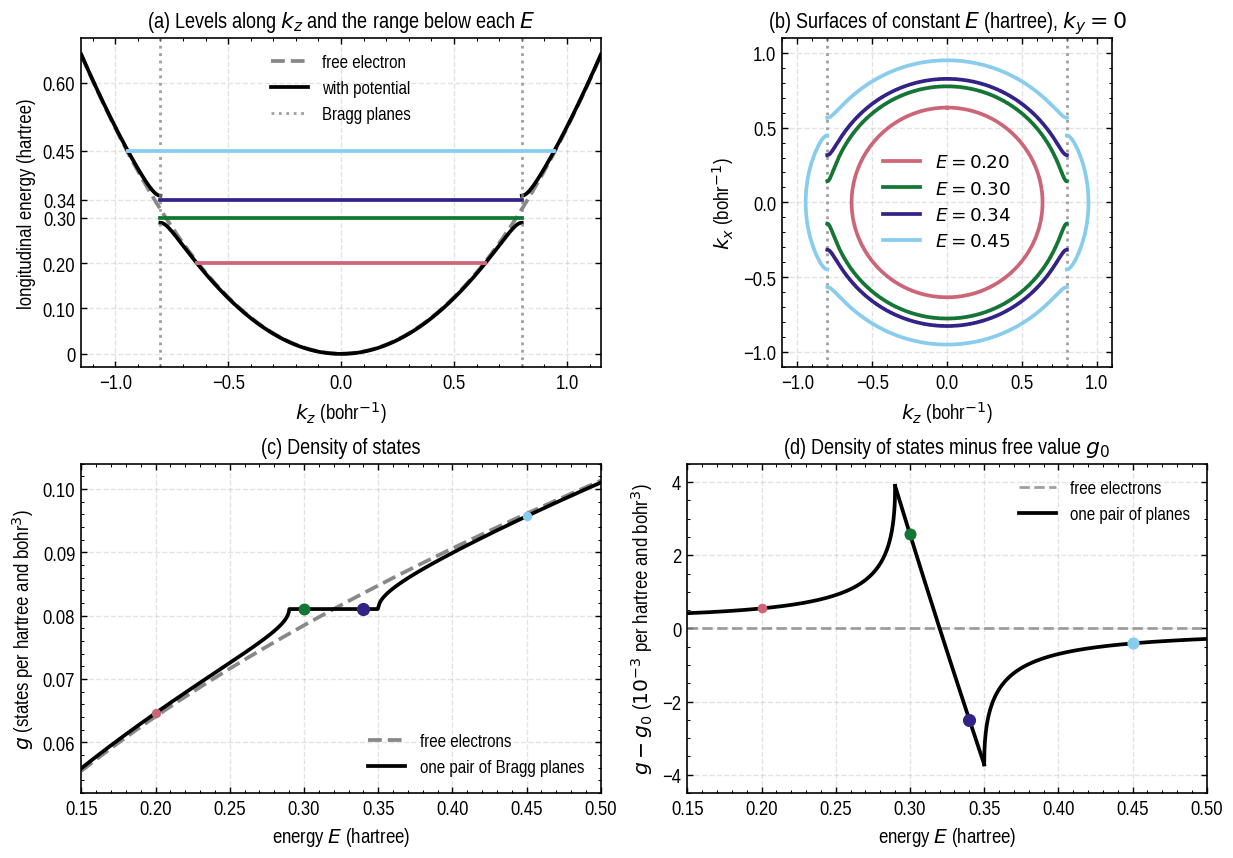

**Examiner:** A weak cosine potential along $z$, treated with two plane waves; motion across $z$ stays free. What do the coloured bars in (a) measure?

**Student:** The range of $k_z$ whose longitudinal energy lies below $E$. Call its length $L$.

**Examiner:** Now go from the green to the dark blue surface in (b). Which $k_z$ gains the most states?

**Student:** Those at the Bragg planes. The vertical gap between the two curves is widest there.

**Examiner:** Each surface is rotated about the $k_z$ axis. Turn your gap into an area.

**Student:** Then I need differences of squared radii. At $k_z=0$, $0.83^2-0.78^2\approx0.08$. At a plane, $0.32^2-0.14^2\approx0.08$. So the gains are equal: each slice is a disc of area $2\pi(E-e)$, with $e$ the longitudinal energy, and it grows at the same rate wherever it exists. I was wrong; only the number of slices matters.

**Examiner:** So the density of states is?

**Student:** With both spins, $g=L/(2\pi^2)$.

**Examiner:** Use that to explain (c).

**Student:** The green and dark blue bars both run from plane to plane, so $g=1.6/(2\pi^2)\approx0.081$ at both energies. That's the flat part. It ends when the second band opens and adds length outside the planes, as the light blue bar shows.

**Examiner:** Yet (d) has a sharp peak.

**Student:** It sits at the left-hand corner of the flat part. Beyond it $g$ stands still while the free value $g_0$ keeps climbing, so the difference falls.

**Examiner:** And where it passes through zero?

**Student:** The free range must also reach exactly from plane to plane. I can find that energy in (a), where the dashed parabola meets the dotted lines.

**Examiner:** Suppose a calculation for this model gives a maximum in $g$ itself.

**Student:** I'd refine the $k$ mesh. Raising $E$ can lengthen a bar but never shorten it, so with free transverse motion $g$ cannot fall, whatever the potential along $z$.